\section*{Molecular water in interstitial sites of silica}

\subsection*{Problem}

A model oxide at $900\,^{\circ}\mathrm{C}$ is in equilibrium with water vapour at $p=1\,\mathrm{atm}$. Count intact H$_2$O molecules in interstitial sites, before any reaction with the network. Each site holds at most one molecule, all sites are equivalent, and occupied sites do not interact.

The molecular mass is $m=18.015\,\mathrm{amu}$. The other parameters are assumed values of the model:
\begin{itemize}
\item site density $N_s=1\,\mathrm{nm^{-3}}$;
\item site energy $E_s=-0.3\,\mathrm{eV}$, the potential minimum in the site minus that in the gas;
\item three cage vibrations of the whole molecule, each with quantum $\epsilon_t=15\,\mathrm{meV}$;
\item three librations (hindered rotations), each with quantum $\epsilon_l=30\,\mathrm{meV}$;
\item two rotational temperatures of the free molecule, $\Theta_A=40\,\mathrm{K}$ and $\Theta_B=20\,\mathrm{K}$.
\end{itemize}

The vapour is an ideal gas of classical rigid rotors. Internal vibrations, electronic state and nuclear-spin degeneracy are the same in gas and site, so their factors cancel. The guest leaves the network's own modes unchanged. All model parameters are independent of temperature.

Find (a) the concentration $C$ of dissolved molecules, (b) the fugacity at which Henry's law overestimates $C$ by a fraction $\delta=0.01$ of the Henry value, and (c) whether $C/p$ rises or falls with temperature at this point.

\subsection*{Solution}

\paragraph{Step 1: the gas fixes the activity.}
Let $k$ be Boltzmann's constant, $\mu$ the chemical potential and $\lambda=e^{\mu/kT}$ the activity. Energies are measured from the potential minimum of a gas molecule. Integrating the Boltzmann factor over momentum gives the translational states per volume,
\begin{equation}
\frac{1}{h^3}\int_0^\infty 4\pi P^2 e^{-P^2/2mkT}\,dP=\frac{1}{\Lambda^3},
\qquad \Lambda=\frac{h}{\sqrt{2\pi mkT}} .
\end{equation}
One molecule in volume $V$ then has the partition function $Z=Vq_{\mathrm{rot}}/\Lambda^3$.

\emph{Predict: how does the mean number of gas molecules depend on $\lambda$?}

The grand partition function is $\sum_N(\lambda Z)^N/N!=e^{\lambda Z}$, so $\langle N\rangle=\lambda Z$. With $pV=\langle N\rangle kT$,
\begin{equation}
\lambda=\frac{p\,\Lambda^3}{kT\,q_{\mathrm{rot}}} .
\end{equation}

\paragraph{Step 2: the site responds to that activity.}
A site has two conditions, empty and occupied.

\emph{Predict: write the statistical weight of each before reading on.}

The empty site has weight 1. The occupied site has weight $\lambda q_{\mathrm{site}}e^{-E_s/kT}$, where $q_{\mathrm{site}}$ covers cage vibration and libration. The occupied fraction is therefore
\begin{equation}
\theta=\frac{\lambda q_{\mathrm{site}}e^{-E_s/kT}}{1+\lambda q_{\mathrm{site}}e^{-E_s/kT}} .
\end{equation}
Inserting $\lambda$ from the gas gives
\begin{equation}
C=N_s\theta=\frac{N_s\,p}{p+p_0},\qquad
p_0=\frac{kT}{\Lambda^3}\,\frac{q_{\mathrm{rot}}}{q_{\mathrm{site}}}\,e^{E_s/kT} .
\end{equation}
At $p=p_0$ half the sites are filled. For $p\ll p_0$ the result becomes Henry's law, $C_H=N_sp/p_0$.

\paragraph{Step 3: count rotations and site vibrations.}
Define $\Theta_i=h^2/(8\pi^2I_ik)$ for the principal moment of inertia $I_i$. The orientations contribute $8\pi^2$, and the three angular momenta contribute Gaussian integrals. Exchange of the two protons requires division by 2:
\begin{equation}
q_{\mathrm{rot}}=\frac{8\pi^2}{2h^3}\prod_{i=A,B,C}\sqrt{2\pi I_ikT}
=\frac{\sqrt{\pi}}{2}\sqrt{\frac{T^3}{\Theta_A\Theta_B\Theta_C}} .
\end{equation}
Three atoms lie in a plane, so the perpendicular-axis theorem gives $I_C=I_A+I_B$ and
\begin{equation}
\Theta_C=\frac{\Theta_A\Theta_B}{\Theta_A+\Theta_B}=13.3\,\mathrm{K} .
\end{equation}

In the site, the model has one preferred orientation; its copy with exchanged protons is not counted again. Each harmonic mode of quantum $\epsilon$ contributes
\begin{equation}
\sum_{v=0}^{\infty}e^{-(v+1/2)\epsilon/kT}
=\frac{1}{2\sinh(\epsilon/2kT)} .
\end{equation}
This sum includes zero-point energy, which is why $E_s$ is a difference of potential minima. Three modes of each kind give
\begin{equation}
q_{\mathrm{site}}=q_tq_l,\qquad
q_t=\left[2\sinh\frac{\epsilon_t}{2kT}\right]^{-3},\qquad
q_l=\left[2\sinh\frac{\epsilon_l}{2kT}\right]^{-3} .
\end{equation}

\paragraph{Step 4: insert the numbers.}
The absolute temperature is $T=(900+273.15)\,\mathrm{K}=1173.15\,\mathrm{K}$, hence $kT=101.1\,\mathrm{meV}=0.01620\,\mathrm{aJ}$. The thermal wavelength is $\Lambda=0.01201\,\mathrm{nm}$. Since $1\,\mathrm{aJ\,nm^{-3}}=1\,\mathrm{GPa}$,
\begin{equation}
\frac{kT}{\Lambda^3}
=\frac{0.01620\,\mathrm{aJ}}{(0.01201\,\mathrm{nm})^3}
=9350\,\mathrm{GPa} .
\end{equation}
The dimensionless factors are
\begin{equation}
q_{\mathrm{rot}}=345,\qquad q_t=305,\qquad q_l=37.8,\qquad
e^{E_s/kT}=0.0514 .
\end{equation}

\emph{Predict: would a stiffer cage raise or lower $p_0$?}

A larger $\epsilon_t$ lowers $q_t$ and raises $p_0$: at fixed pressure, fewer molecules dissolve. For the given stiffness,
\begin{equation}
p_0=(9350\,\mathrm{GPa})\,
\frac{345}{(305)(37.8)}\,(0.0514)
=14.4\,\mathrm{GPa} .
\end{equation}
At $p=1\,\mathrm{atm}$ the model fills 7.06 sites per million. The answer to (a) is
\begin{equation}
C=\frac{N_sp}{p+p_0}=7060\,\mathrm{\mu m^{-3}} .
\end{equation}

\paragraph{Step 5: find the onset of saturation.}
For a nonideal gas, define the fugacity by $f=\lambda kTq_{\mathrm{rot}}/\Lambda^3$. The site calculation then holds with $f$ in place of $p$.

\emph{Predict: how is the fractional error of Henry's law related to the occupied fraction?}

They are equal:
\begin{equation}
\frac{C_H-C}{C_H}=1-\frac{p_0}{f+p_0}=\frac{f}{f+p_0}=\theta .
\end{equation}
Setting this fraction to $\delta$ answers (b):
\begin{equation}
f=\frac{\delta}{1-\delta}\,p_0=0.145\,\mathrm{GPa} .
\end{equation}

The concentration $C$ of dissolved molecules is plotted against fugacity together with Henry's law $C_H$, at $900\,^{\circ}\mathrm{C}$ with $N_s=1\,\mathrm{nm^{-3}}$ and the other site parameters unchanged. The curves nearly coincide at the fugacity found in (b) and separate clearly towards $p_0$, where $C$ is half of $C_H$. Beyond $p_0$ the site model levels off towards $N_s$, while Henry's law keeps rising.

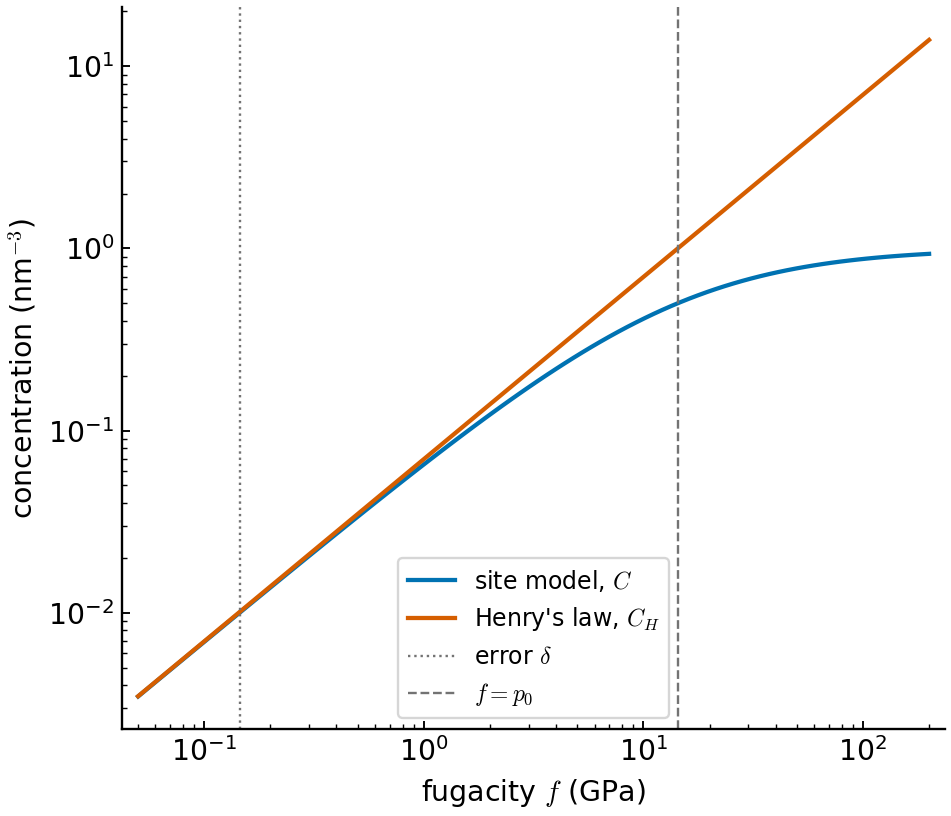

\paragraph{Step 6: find the temperature trend.}
In the Henry range, $K=C/p=N_s/p_0$.

\emph{Predict: with a negative $E_s$, is the slope of $\ln K$ against $1/kT$ simply $-E_s$?}

The prefactors contribute too. The gas factor $kTq_{\mathrm{rot}}/\Lambda^3$ varies as $T^4$, while the site modes contribute their mean energies. Differentiation gives
\begin{equation}
\Delta H=-\frac{d\ln K}{d(1/kT)}
=E_s+\frac{3\epsilon_t}{2}\coth\frac{\epsilon_t}{2kT}
+\frac{3\epsilon_l}{2}\coth\frac{\epsilon_l}{2kT}-4kT .
\end{equation}
For the model this is $\Delta H=-0.0950\,\mathrm{eV}$, less negative than $E_s=-0.3\,\mathrm{eV}$. Because
\begin{equation}
\frac{d\ln K}{dT}=\frac{\Delta H}{kT^2}<0 ,
\end{equation}
the answer to (c) is that $C/p$ falls as temperature rises at this point. Solving the expression for $\Delta H$ for the site energy gives
\begin{equation}
E_s=\Delta H-\frac{3\epsilon_t}{2}\coth\frac{\epsilon_t}{2kT}
-\frac{3\epsilon_l}{2}\coth\frac{\epsilon_l}{2kT}+4kT .
\end{equation}